Dose scaling for a proportional pattern shrink

Conventions and premises. C is the critical dimension (CD), here the width of an exposed line in a negative-tone metal-oxide resist. The x axis crosses the line edge and points out of the line, and y runs along the edge. The dose D is the energy per area that enters the film at the nominal edge, at normal incidence. Doses are given in J/m², and 10 J/m² equal 1 mJ/cm². Light crosses the film once, and the absorption coefficient α is uniform. Absorbed photons are independent events. Each one adds the same laterally blurred contribution to a signal summed through the film thickness t, and the edge lies where this signal equals a threshold. Photon counting is the sole noise source of the model.

A proportional shrink multiplies every lateral length of the image and the lateral blur by the same factor s < 1. The relative image is then the same function of x/C before and after. The threshold is reset at each C so that the edge prints at the chosen dose, while α is kept.

Problem 1. From dose to absorbed photons

Find the mean number n of photons absorbed per unit area at the edge. Evaluate it for a model film of thickness 22 nm at a wavelength of 13.5 nm, with an assumed α = 0.02 nm⁻¹ and an assumed dose of 400 J/m².

Solution. A photon has the energy E = hc/λ, so D/E photons enter per unit area. The probability that a photon is absorbed between depths z and z + dz is α exp(−αz) dz. Integration from 0 to t gives the absorbed fraction

A(t) = 1 − exp(−αt),

and therefore

n = D A(t)/E.

For the model film E = 91.8 eV and A = 0.356. The entering density is 27.2 nm⁻², of which n = 9.68 nm⁻² are absorbed.

Problem 2. Noise of the blurred signal

Each absorbed photon at position r′ contributes g(r − r′) to the signal S(r), with the normalised Gaussian

g(r) = exp[−(x² + y²)/(2b²)]/(2πb²),

where b is the lateral blur. Over the range of this kernel the absorbed density is taken as linear, n(x) = n₀(1 − Gx), with the nominal edge at x = 0. Find the mean and the variance of S at the edge.

Solution. The absorption events form a Poisson process. Campbell's theorem states that a sum of contributions g over such a process has the mean ∫ n g d²r and the variance ∫ n g² d²r.

In both integrals the term linear in x vanishes, because g and g² are even in x. The mean follows from the normalisation of g:

S̄ = n₀.

For the variance, g² = exp[−(x² + y²)/b²]/(4π²b⁴). Each of the two Gaussian integrals equals b√π, so

var S = n₀ · πb²/(4π²b⁴) = n₀/(4πb²).

The relative variance is

var S/S̄² = 1/N, with N = 4πb²n₀.

N is the mean number of photons absorbed in a cell of lateral area 4πb² that extends through the whole film. The relative noise of the signal is thus that of a Poisson count with mean N.

Problem 3. From signal noise to relative roughness

Let σ be the standard deviation of the edge position at a single point along the line. Express σ/C through N and the normalised log-slope NILS = C × ILS, where ILS = |d ln S̄/dx| at the edge. Work to first order in the fluctuation. Evaluate the result for the film of Problem 1 with an assumed aspect ratio t/C = 1, an assumed blur b = 0.15 C and an assumed NILS of 2.

Solution. The displaced edge satisfies S̄(δx) + δS = S̄(0). To first order S̄(δx) = S̄(0) + S̄′(0) δx, which gives

δx = −δS/S̄′(0) = δS/|S̄′(0)|,

since the signal falls along x. A positive fluctuation widens the exposed line. Taking standard deviations and dividing numerator and denominator by S̄ yields

σ = (1/√N)/ILS.

Division by C gives

σ/C = 1/(NILS √N).

For the linear density of Problem 2, S̄(x) = n₀(1 − Gx), so ILS = |G|: under this premise the blur leaves the local log-slope unchanged.

In the model case C = 22 nm and b = 3.30 nm. Then N = 1324, σ/C = 1.37 % and σ = 0.302 nm.

Consequence: with NILS fixed, σ/C is fixed if and only if N is fixed.

Problem 4. Roughness averaged along the edge

The edge position is averaged over a segment of length L. Show that the variance of this average, divided by C², also stays fixed in a proportional shrink if L/C, NILS and N are fixed.

Solution. For two points on the edge separated by d along y, the covariance of the signal is the integral of n(x) g(x, y) g(x, y + d). The x integral is the same as in Problem 2. In the y integral,

y² + (y + d)² = 2(y + d/2)² + d²/2,

so the Gaussian is shifted by −d/2 and multiplied by exp[−d²/(4b²)]. Hence

cov S = (n₀/(4πb²)) exp[−d²/(4b²)].

To first order the edge displacement is proportional to δS, so its covariance is σ² exp[−d²/(4b²)]. The average over the segment has the variance

σ_L² = (σ²/L²) ∫₀ᴸ ∫₀ᴸ exp[−(y − y′)²/(4b²)] dy dy′.

Put ℓ = L/b and v = |y − y′|/b. Pairs with scaled separation v carry the weight 2(ℓ − v), which gives

σ_L²/σ² = (2/ℓ²) ∫₀^ℓ (ℓ − v) exp(−v²/4) dv
= 2√π erf(ℓ/2)/ℓ − 4[1 − exp(−ℓ²/4)]/ℓ².

The right-hand side depends on L/b alone. Since b/C and L/C are fixed, L/b is fixed, and σ_L/C stays in a fixed ratio to σ/C. The condition "N constant" therefore preserves the relative roughness at a point and the relative placement error of a segment together.

For L = C and the assumed b/C = 0.15, the variance ratio is 0.442, and σ_L/C = 0.913 %.

Problem 5. The dose law

A pattern with CD C₁ and film thickness t₁ is shrunk to C₂ = sC₁ with film thickness t₂. NILS and σ/C must be the same before and after. Find D₂/D₁, first for arbitrary t₂ and then for t₂ = t₁.

Solution. By Problem 3, N must stay constant. Problems 1 and 2 give

N = 4πb² D A(t)/E.

The wavelength, and with it E, is unchanged. Equating N before and after, with b₂ = sb₁, gives

s² D₂ A(t₂) = D₁ A(t₁),

D₂/D₁ = s⁻² [1 − exp(−αt₁)]/[1 − exp(−αt₂)].

The factor s⁻² restores the count in a cell whose lateral area has shrunk. The second factor compensates for the change in the absorbed fraction. If thickness and α are both kept, that factor equals 1 and

D ∝ C⁻² (fixed thickness and absorption).

This holds for every value of αt. It still requires the lateral blur to shrink with C.

The absorbed areal density n must rise by s⁻² for any choice of t₂, because N = 4πb²n. The signal threshold, which equals n₀, must be raised by the same factor.

Problem 6. The exponent when the film thins with CD

Now let t ∝ C. Define the local exponent p = −d ln D/d ln C at constant N, NILS and α. Find p as a function of u = αt, determine its range, and state when D ∝ C⁻³.

Solution. At constant N, D is proportional to C⁻²/[1 − exp(−u)], with u ∝ C. Since d ln u = d ln C,

p = 2 + u d ln[1 − exp(−u)]/du
= 2 + u exp(−u)/[1 − exp(−u)]
= 2 + u/[exp(u) − 1].

For u > 0, exp(u) − 1 > u, so the last term lies between 0 and 1. Hence

2 < p < 3 for every finite u > 0.

As u → 0 the term tends to 1, and p → 3. The incident dose thus follows

D ∝ C⁻³ (thickness and blur ∝ C, weak absorption αt → 0).

In this limit A(t) → αt, and at fixed dose the absorbed count is proportional to the volume b²t, which scales as C³. As u → ∞ the term tends to 0 and p → 2: every photon is absorbed, and thinning costs none.

The local exponent p is plotted against the optical thickness u = αt for t ∝ C, with N, NILS, b/C and α held fixed. It falls smoothly from the cubic limit at small u to the quadratic limit at large u. The film of Problem 1, at u = 0.440, has p = 2.80 and lies nearer the cubic limit.

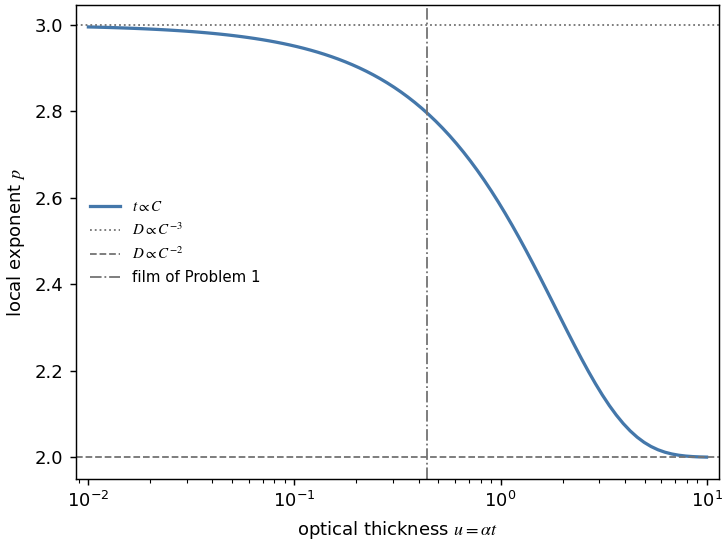

The absorbed density per volume, averaged over depth, is ρ = n/t. At constant N, n ∝ C⁻² and t ∝ C, so

ρ ∝ C⁻³

for any αt. The cubic law therefore belongs to the absorbed photon density without a condition on αt, and to the incident dose in the weak-absorption limit.

For a finite shrink, integration of p over ln C gives

s⁻² < D₂/D₁ < s⁻³.

Problem 7. A metal-oxide resist thinned from 22 nm to 12 nm

The model metal-oxide film of Problems 1 and 3 is thinned from 22 nm to 12 nm in proportion to CD. The assumed α, aspect ratio, b/C and NILS are kept. Find the dose that preserves σ/C. Compare it with the cubic law and with a shrink of the same factor in which the film stays 22 nm thick. Then find σ/C if the dose is not raised.

Solution. The shrink factor is s = t₂/t₁ = 0.545. The optical thickness αt falls from 0.440 to 0.240, and the absorbed fraction from 0.356 to 0.213. The dose law of Problem 5 gives

D₂/D₁ = s⁻² A(t₁)/A(t₂) = 3.36 × 1.67 = 5.61,

D₂ = 2240 J/m².

The two states compare as follows.

Quantity | before | after
Film thickness t (nm) | 22 | 12
CD (nm) | 22 | 12
Blur b (nm) | 3.30 | 1.80
Dose D (J/m²) | 400 | 2240
Absorbed per area n (nm⁻²) | 9.68 | 32.5
Absorbed per volume ρ (nm⁻³) | 0.440 | 2.71
Count N | 1324 | 1324
σ/C (%) | 1.37 | 1.37
σ (nm) | 0.302 | 0.165

The cubic law would give a factor s⁻³ = 6.16 and a dose of 2460 J/m². The required dose is lower, because the absorbed fraction falls less than in proportion to the thickness. The local exponent p rises from 2.80 at 22 nm to 2.88 at 12 nm. The effective exponent of the whole step, ln(D₂/D₁)/ln(1/s), is 2.84 and lies between these two values.

With the film kept at 22 nm, the factor is s⁻² = 3.36 and the dose is 1340 J/m². Thinning the film thus multiplies the dose by a further A(t₁)/A(t₂) = 1.67. In exchange it keeps the aspect ratio at 1, whereas the unthinned film would have t/C = 1.83.

If the dose stays at 400 J/m² while film, blur and CD shrink together, N falls by the factor D₂/D₁. Since σ/C varies as N to the power −1/2, it grows by √(D₂/D₁) = 2.37, from 1.37 % to 3.25 %.

The factor D₂/D₁ depends on s and on the assumed α. The assumed dose, aspect ratio, relative blur and NILS set the values of N and σ/C, but they cancel from the dose ratio.